**Fermi-surface overlap bound on interface conductance**

**Statement**

Let M_m(k) and M_s(k) be the numbers of modes at the Fermi energy that carry electrons towards the interface in the metal and in the semiconductor, at transverse wavevector k. Each spin-degenerate pair counts once. Both are folded into the common interface Brillouin zone. Write

Ω_m = ∫ M_m d²k, Ω_s = ∫ M_s d²k, Ω_min = ∫ min(M_m, M_s) d²k.

(A) If the interface conserves k up to a reciprocal vector of the common interface lattice:
1/ρ_c ≤ (2q²/h) Ω_min/(4π²).

(B) If the interface mixes different k:
1/ρ_c ≤ (2q²/h) min(Ω_m, Ω_s)/(4π²).

Premises: zero temperature, linear response, elastic scattering that conserves spin and acts alike on both spins, and a large contact area A. The contact resistivity ρ_c is the two-terminal one: A times the electrochemical potential difference of the reservoirs, divided by q times the current. Modes are counted in the bulk leads, so a Schottky barrier between them belongs to the scatterer.

**Model contact**

The model is of the kind CoSi₂ on n-Si (111). Its band structure is assumed throughout, and the numbers below are those of the model.

- Semiconductor: six ellipsoidal valleys on the cube axes, with assumed masses μ_l = 0.9 and μ_t = 0.2 in units of the electron mass m_e, and a given electron density n = 10²⁰ cm⁻³.
- Valley centres: projected on the interface, they lie at an assumed distance K = 8 nm⁻¹ from the zone centre, in directions π/3 apart.
- Common zone: a hexagon whose edges lie at an assumed distance of 9.5 nm⁻¹ from its centre, each edge perpendicular to one valley direction.
- Metal: a spherical Fermi surface about the zone centre, of assumed radius k_m = 7.5 nm⁻¹.

With E_F measured from the valley minimum and κ = √(2m_e E_F)/ħ, each ellipsoid has semi-axes κ√μ_l, κ√μ_t and κ√μ_t. Six valleys with two spins hold

n = 6 · 2 · (4π/3) κ³ μ_t √μ_l/(8π³) = 2κ³ μ_t √μ_l/π²,

which gives κ = 1.38 nm⁻¹.

The extent of an ellipsoid along a unit vector e is κ√(e·μ·e), where μ is the mass tensor. For the [100] valley, take the in-plane vectors (2, −1, −1)/√6, which is radial, and (0, 1, −1)/√2, which is tangential. The tensor has no element between them, so the projection is an ellipse with semi-axes

a_r = κ√((2μ_l + μ_t)/3) = 1.12 nm⁻¹, a_t = κ√μ_t = 0.615 nm⁻¹.

The six ellipses are disjoint and lie inside the zone. A line along the interface normal through the interior of an ellipse meets the ellipsoid twice, once with velocity towards the interface. Hence M_s = 1 inside the ellipses and 0 outside. Likewise M_m = 1 inside the disc of radius k_m. Therefore

Ω_s = 6π a_r a_t = 13.0 nm⁻², Ω_m = πk_m² = 177 nm⁻².

For the overlap, put the radial coordinate at K + a_r u and the tangential one at a_t v. The ellipse becomes u² + v² ≤ 1, and the disc requires u ≤ w(v) = [√(k_m² − a_t²v²) − K]/a_r. Since k_m < K, w is negative, and the common strip at v has length √(1 − v²) + w(v) wherever this is positive, that is for |v| < v₁. The fraction of Ω_s that overlaps the metal is

f = (2/π) ∫₀^{v₁} [√(1 − v²) + w(v)] dv = 0.223,

so Ω_min = fΩ_s = 2.90 nm⁻².

**Wrong attempt: a resistivity floor for the rough contact**

The following argument is wrong. It concerns the same two leads joined by a rough or amorphous interface.

1. The Landauer formula gives A/ρ_c = (2q²/h) T, where T is the total transmission per spin.
2. T is a sum over k of T(k), and T(k) ≤ min(M_m(k), M_s(k)).
3. Hence 1/ρ_c ≤ (2q²/h) Ω_min/(4π²).
4. The rough contact therefore cannot have ρ_c below 1.76 × 10⁻⁹ Ω cm². (Wrong answer.)

**Symptom**

A permitted scatterer breaks this floor. Let N_m = AΩ_m/(4π²) and N_s = AΩ_s/(4π²) be the total mode numbers per spin, and N = N_m + N_s. Take the scattering matrix

S_jl = exp(2πi jl/N)/√N, with j, l = 0, …, N − 1.

The geometric sum over l makes its rows orthonormal, so S is unitary and conserves current. Every element has |S_jl|² = 1/N: an incident electron leaves with equal probability through each outgoing mode, whatever its k. Summing over incident metal modes and outgoing semiconductor modes gives

T = N_m N_s/(N_m + N_s),

ρ_c = (h/2q²) 4π² (1/Ω_m + 1/Ω_s) = 4.20 × 10⁻¹⁰ Ω cm².

This lies below the value in line 4, although the scatterer meets all the premises of (B).

**Faulty line**

Line 2 is at fault. It assigns each transmitted electron a single k, shared by both sides. A rough interface has transmission amplitudes from k to k′ ≠ k, so an electron from a part of a valley outside the metal disc can enter a metal mode at another wavevector. Comparing mode numbers at equal k then does not limit T.

**Mended derivation**

Use current-normalised amplitudes. Let t be the N_s × N_m block of S that takes incident metal modes to outgoing semiconductor modes, and r the block that reflects metal modes. Unitarity of S gives

t†t + r†r = 1.

Both terms are positive semidefinite, so the eigenvalues of t†t lie between 0 and 1. The rank of t is at most min(N_m, N_s), which limits the number of nonzero eigenvalues. Hence

T = Tr t†t ≤ min(N_m, N_s).

Inserting N_m and N_s into the Landauer formula and dividing by A proves (B).

If k is conserved, S splits into one unitary block for each k. The same argument within a block gives T(k) ≤ min(M_m(k), M_s(k)). Summing over k with Σ_k → A ∫ d²k/(4π²) proves (A).

Since min(M_m, M_s) is at most M_m and at most M_s at every k, integration gives Ω_min ≤ min(Ω_m, Ω_s). Bound (A) is thus at least as strict as (B), and it needs the additional premise of conserved k.

In the model Ω_s < Ω_m, so the rough contact obeys

ρ_c ≥ (h/2q²) 4π²/Ω_s = 3.91 × 10⁻¹⁰ Ω cm².

Unitarity permits no higher general floor. A permutation matrix that exchanges each semiconductor mode with its own partner in the metal, and reflects the remaining metal modes, is unitary and has T = N_s.

**Size of the error**

| Interface of the model contact | Lower bound on ρ_c (Ω cm²) |
|---|---|
| Epitaxial, k conserved: (A) | 1.76 × 10⁻⁹ |
| Rough or amorphous, k mixed: (B) | 3.91 × 10⁻¹⁰ |

The wrong attempt sets the floor of the rough contact too high by the factor Ω_s/Ω_min = 1/f = 4.49. For the epitaxial contact with conserved k, the first row stands.

Line 4 of the wrong attempt gives the rough contact the floor (A) in place of (B); both are plotted here against the metal radius k_m, with n = 10²⁰ cm⁻³, K = 8 nm⁻¹, μ_l = 0.9 and μ_t = 0.2 held fixed. The floor (B) stays constant, while (A) rises steeply as the metal disc shrinks and covers less of the valleys. The vertical gap between the curves is the factor 1/f by which line 4 is wrong.

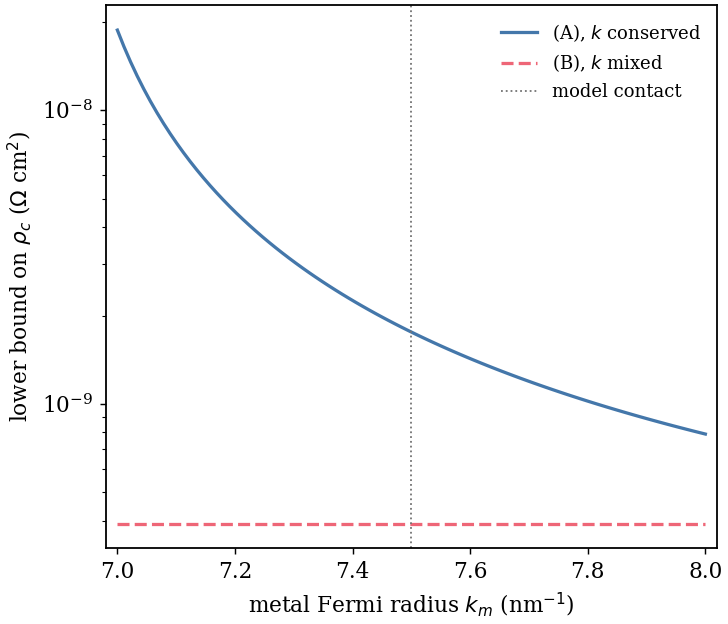

